A carrier hops between two equal sites, weakly coupled electronically, while phonons near 50 meV rearrange around it. To first order in the electronic coupling, its hopping rate is a time integral. Why does that integral settle to a constant?

Shift the time contour into the complex plane to remove the integrand's oscillating phase. What remains is positive and, relative to its central peak, equals

$$c(\tau)=\exp[-z(1-\langle\cos\omega\tau\rangle)].$$

The average runs over the phonon frequencies. In this model at 300 K, with a reorganization energy of 1 eV, $z=17.8$.

Let the frequencies have a Gaussian spread of relative width $r$, and neglect how the coupling weights vary across it. After $n$ mean periods,

$$\langle\cos\omega\tau\rangle=e^{-2\pi^2n^2r^2},$$

so the $n$th recurrence has height

$$h_n=\exp[-z(1-e^{-2\pi^2n^2r^2})].$$

The central peak contributes about one unit of $k_{sp}$, its area in the Gaussian approximation. Recurrences come in pairs, at $\pm n$ periods, with nearly the same shape as the central peak. Each pair therefore adds a riser of about $2h_n$.

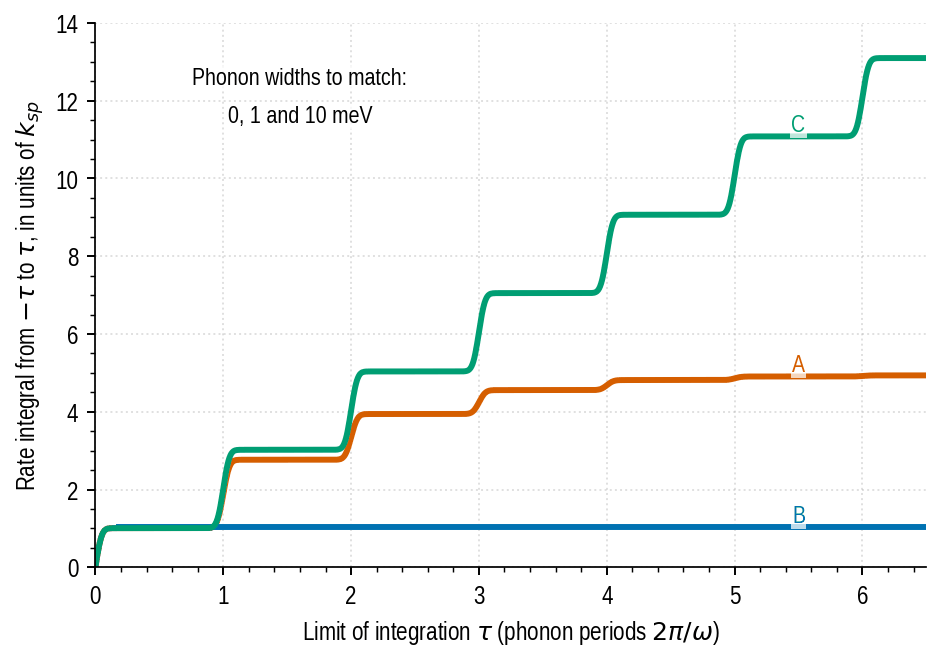

**Zero width.** Every $h_n=1$, so the risers must all be equal. Find the curve that obeys: it has no steady first-order rate, because the phonons return perfectly in phase each period.

**10 meV** ($r=0.2$). Here $h_1\approx6\times10^{-5}$, so nothing visible may follow the central peak.

**1 meV** ($r=0.02$). The predicted first riser is $2h_1=1.74$. Curve A climbs from about 1.0 to 2.8, which fits. The second should be 1.15; measure it at $\tau=2$.

Now look at A near $\tau=4$. The average cosine there is still 0.88, yet the riser has almost gone, because $z$ multiplies the small loss of phase inside an exponential: $e^{-17.8\times0.12}\approx0.12$. Slight dephasing is enough to make a steady rate exist. Whether that rate equals $k_{sp}$ is a stricter question, and the height of A's last plateau answers it.